Embedding self-energy of a semi-infinite lead: problems and solutions

Conventions. A Kohn–Sham orbital obeys i dψ/dt = H(t)ψ in an orthonormal basis, divided into a central region C and a lead L. The blocks H_LL and H_CL = H_LC† are constant for t > 0, so the Kohn–Sham potential is frozen in the lead and the contact; H_CC(t) may depend on time. We set ħ = 1 until Problem 7, and h denotes a hopping energy. θ is the unit step and J_n a Bessel function of the first kind. The transform to energy is f(z) = ∫₀^∞ exp(izt) f(t) dt with Im z > 0, and a real energy E means the limit z → E + i0.

Problem 1. Eliminate the lead amplitudes and obtain a closed equation for ψ_C. For constant H_CC, find the block G_CC of the resolvent (z − H)⁻¹.

Solution. The two blocks of the equation of motion are

i dψ_C/dt = H_CC ψ_C + H_CL ψ_L,
i dψ_L/dt = H_LL ψ_L + H_LC ψ_C.

The integrating factor exp(iH_LL t) solves the second:

ψ_L(t) = exp(−iH_LL t) ψ_L(0) − i ∫₀^t exp[−iH_LL(t − t′)] H_LC ψ_C(t′) dt′.

Substitution in the first gives

i dψ_C/dt = H_CC(t) ψ_C(t) + S(t) + ∫₀^t Σ(t − t′) ψ_C(t′) dt′,  (1)

with

S(t) = H_CL exp(−iH_LL t) ψ_L(0),
Σ(t) = −iθ(t) H_CL exp(−iH_LL t) H_LC.  (2)

The source S carries amplitude that started in the lead. The embedding self-energy Σ carries amplitude that left C at t′ and returns at t. Its transform is

Σ(z) = H_CL (z − H_LL)⁻¹ H_LC.  (3)

For constant H_CC and ψ_L(0) = 0, the convolution theorem turns (1) into [z − H_CC − Σ(z)] ψ_C(z) = iψ_C(0). The full equation of motion gives ψ(z) = i(z − H)⁻¹ψ(0), so

G_CC(z) = [z − H_CC − Σ(z)]⁻¹.  (4)

Problem 2. The lead is a chain of sites j = 1, 2, … with site energy ε and nearest-neighbour matrix element −h, where h > 0. Site 1 is joined to site 0 of C by the real matrix element −V. Find Σ(E).

Solution. By (3), Σ acts on site 0 and equals V²g(z), where g = ⟨1|(z − H_LL)⁻¹|1⟩. Removing site 1 leaves an identical chain, attached with strength h. Equation (4), with site 1 as the central region, therefore gives

g = 1/(w − h²g),  w = z − ε.

Of the two roots of h²g² − wg + 1 = 0, the resolvent is the one that is analytic for Im z > 0 and behaves as 1/w at large |w|. With principal square roots,

g = [w − √(w − 2h) √(w + 2h)]/(2h²).

Put x = E − ε. On the real axis,

Σ(E) = (V²/(2h²)) [x − i√(4h² − x²)] for |x| ≤ 2h,  (5)
Σ(E) = (V²/(2h²)) [x − sgn(x) √(x² − 4h²)] for |x| > 2h.  (6)

Inside the band the real part is linear in x, and the width function Γ(E) = −2 Im Σ(E) = (V²/h²)√(4h² − x²) is a semi-ellipse. Outside the band Σ is real and tends to V²/x at large |x|.

Problem 3. Find Σ(t) for this chain, and the source for an orbital that starts on lead site m.

Solution. The standing waves ⟨j|k⟩ = √(2/π) sin jk, with 0 < k < π, vanish at j = 0 and are normalised to δ(k − k′). They are the eigenstates of H_LL, with E_k = ε − 2h cos k. Hence

⟨1|exp(−iH_LL t)|m⟩ = exp(−iεt) (2/π) ∫₀^π sin k sin mk exp(2iht cos k) dk.

Use 2 sin k sin mk = cos(m − 1)k − cos(m + 1)k and Bessel's integral

(1/π) ∫₀^π cos nk exp(iu cos k) dk = iⁿ J_n(u),

with u = 2ht. The recurrence J_(m−1)(u) + J_(m+1)(u) = 2m J_m(u)/u then gives

⟨1|exp(−iH_LL t)|m⟩ = exp(−iεt) i^(m−1) m J_m(2ht)/(ht).

Setting m = 1 in this element and inserting it in (2),

Σ(t) = −iθ(t) V² exp(−iεt) K(t),  K(t) = J₁(2ht)/(ht).  (7)

The source acts on site 0 and is

S(t) = −V exp(−iεt) i^(m−1) m J_m(2ht)/(ht).

Other initial states follow by superposition.

As a check, the weight (2/π) sin²k dk of site 1 corresponds to the density of states ρ(E) = √(4h² − x²)/(2πh²). The transform of (7) thus has imaginary part −πV²ρ(E), in agreement with (5).

Problem 4. Find the short-time and long-time forms of K(t). Define a memoryless approximation to (1).

Solution. The series of J₁ gives K = 1 − (ht)²/2 + …, so the kernel starts at a finite value and varies on the time scale 1/h. For long times, apply the method of stationary phase to

K(t) = (2/π) ∫₀^π sin²k exp(2iht cos k) dk.

The phase is stationary at the band edges k = 0 and k = π. Near k = 0, sin²k ≈ k² and 2ht cos k ≈ 2ht − htk². The Gaussian integral ∫₀^∞ k² exp(−βk²) dk = (√π/4) β^(−3/2), continued to β = iht, gives the contribution

exp[i(2ht − 3π/4)]/[2√π (ht)^(3/2)].

The edge k = π contributes the complex conjugate, so

K(t) ≈ cos(2ht − 3π/4)/[√π (ht)^(3/2)] for ht ≫ 1.  (8)

The memory decays as t^(−3/2), and Σ(t) oscillates at the two band-edge energies ε ± 2h.

The memoryless approximation replaces Σ(E) by its band-centre value

Σ(E = ε) = −iΓ₀/2,  Γ₀ = 2V²/h.

A constant in energy is a delta function in time, so the integral in (1) becomes −i(Γ₀/2)ψ₀(t).

Problem 5. Let C be the single site 0, with constant energy ε, and let r = V²/h² satisfy 0 < r < 2. An orbital starts on this site. Find a(t) = exp(iεt)ψ₀(t) and its limiting forms.

Solution. The source vanishes, and (1) with (7) reads

da/dt = −V² ∫₀^t K(t − t′) a(t′) dt′,  a(0) = 1.

Since K(0) = 1, a = 1 − V²t²/2 + … at short times.

For general t use (4), G₀₀ = 1/(x − Σ). Outside the band, (6) gives

x − Σ = (1 − r/2)x + (r/2) sgn(x) √(x² − 4h²).

Both terms have the sign of x when r < 2, so there is no bound state. Inside the band, (5) gives

|x − Σ|² = (1 − r)x² + r²h²,

which is linear in x² and positive at both x = 0 and |x| = 2h. The spectral density is therefore

A(E) = −(1/π) Im G₀₀ = r√(4h² − x²)/(2π[(1 − r)x² + r²h²]).

Insert it in a(t) = ∫ A(E) exp(−ixt) dE and substitute x = −2h cos k. Because A is even in x, a is real:

a(t) = (2/π) ∫₀^π W(k) sin²k cos(2ht cos k) dk,
W(k) = r/[r² + 4(1 − r) cos²k].  (9)

For r = 1, W = 1 and a = K, as required when site 0 just extends the chain by one site. For general r, W is smooth and equals r/(2 − r)² at both band edges. The argument of Problem 4 then gives

a(t) ≈ [r/(2 − r)²] cos(2ht − 3π/4)/[√π (ht)^(3/2)] as t → ∞.  (10)

The memoryless approximation gives a_M = exp(−Γ₀t/2). It replaces the quadratic start by a linear one and the power-law tail by an exponential.

Problem 6. Keep the Hamiltonian of Problem 5, but switch the contact on at t = 0. Before that, the lead states with k < π/2 are doubly occupied and site 0 holds N₀ electrons. Find the electron number N(t) on site 0.

Solution. The orbital that starts on site 0 contributes N₀a². The orbital that starts as |k⟩ is driven by the source S(t) = −V√(2/π) sin k exp(−iE_k t) and acquires the amplitude u_k = ⟨0|exp(−iHt)|k⟩. Unitarity and completeness give

a² + ∫₀^π |u_k|² dk = 1.

Multiplying the amplitude on each site j ≥ 0 by (−1)^j reverses the sign of H − ε, leaves |0⟩ unchanged and turns |k⟩ into −|π − k⟩. Since H and these states are real, reversing the sign of H − ε conjugates the amplitude exp(iεt)u_k. Hence |u_(π−k)| = |u_k|, and the occupied half of the band supplies half of the integral. With two spin directions,

N(t) = N₀a² + (1 − a²).  (11)

The bracket is the contribution of the source terms. By (10), N tends to 1 for each N₀, whereas dropping the sources would give N → 0.

Problem 7. Model an electrode as a semi-infinite chain of hydrogen atoms at fixed, equal spacing, with one orthonormal 1s-type orbital and one electron per atom and no spin polarisation. The assumed model parameters are the spacing d = 0.15 nm, the hopping h = 2 eV and the contact V = 1 eV. At t = 0 a further, empty hydrogen site is attached at the end. Its energy is assumed to stay at ε, so the whole Kohn–Sham potential is frozen.

(a) Evaluate Σ at the Fermi level and at 1 eV and 5 eV above it.
(b) Find the first zero of K and the time at which the envelope in (8) falls to 0.01.
(c) Follow the filling of the end site.
(d) How long must a finite chain be to keep a wave packet at the Fermi level from returning within 100 fs?

Solution. Times are converted by replacing t with t/ħ. All values are those of the model.

(a) One electron per atom fills the band up to k = π/2, so E_F = ε. The band width is 4h = 8 eV, and r = 0.250. Equations (5) and (6) give

Σ(E_F) = −i 0.500 eV, so that Γ₀ = 1 eV,
Σ(E_F + 1 eV) = (0.125 − i 0.484) eV,
Σ(E_F + 5 eV) = 0.250 eV.

The last energy lies above the band, so its self-energy is real.

(b) The time unit is ħ/h = 0.329 fs. The first positive zero of J₁ is u₁ = 3.832, so K first vanishes at t = u₁ħ/(2h) = 0.631 fs. The envelope in (8) equals η at t = (ħ/h)(η√π)^(−2/3), which is 4.84 fs for η = 0.01.

(c) Here N₀ = 0 and r < 2, so (11) gives N = 1 − a², with a from (9). Putting a_M in place of a gives N_M = 1 − exp(−Γ₀t/ħ), with ħ/Γ₀ = 0.658 fs. Quadrature of (9) yields

t = 0.1 fs: N = 0.023, N_M = 0.141
t = 0.5 fs: N = 0.406, N_M = 0.532
t = 1 fs: N = 0.772, N_M = 0.781
t = 2 fs: N = 0.960, N_M = 0.952

At the earliest time N is smaller than N_M, because N starts as (Vt/ħ)² and N_M as Γ₀t/ħ. At long times, (10) shows that the deficit 1 − N oscillates under the envelope

r²/[π(2 − r)⁴ (ht/ħ)³].

At t = 20 fs this envelope is 9.5 × 10⁻⁹, larger than the memoryless deficit of 6.4 × 10⁻¹⁴.

The electron number N on the end site is plotted against time together with N_M, for h = 2 eV and V = 1 eV. The two differ most before the first zero of K at 0.631 fs, where N lags because it starts quadratically and N_M linearly. Later N overtakes N_M by a small margin, and both approach one electron; the power-law tail is too small to be seen on this scale.

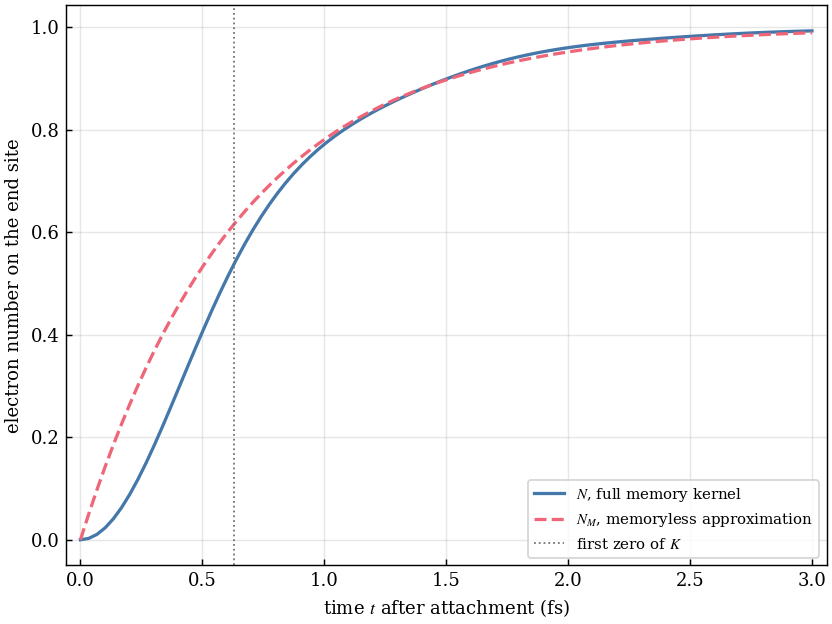

(d) The group velocity is (d/ħ) dE_k/dk = (2hd/ħ) sin k, which at the Fermi level is v_F = 0.912 nm/fs. In a chain of M atoms and length Md the packet returns after 2Md/v_F = Mħ/h. The requirement is met from M = 304 atoms on, a length of 45.6 nm. Equation (1) with the kernel (7) replaces the whole semi-infinite chain by a source and a memory integral, leaving one amplitude per orbital on the end site.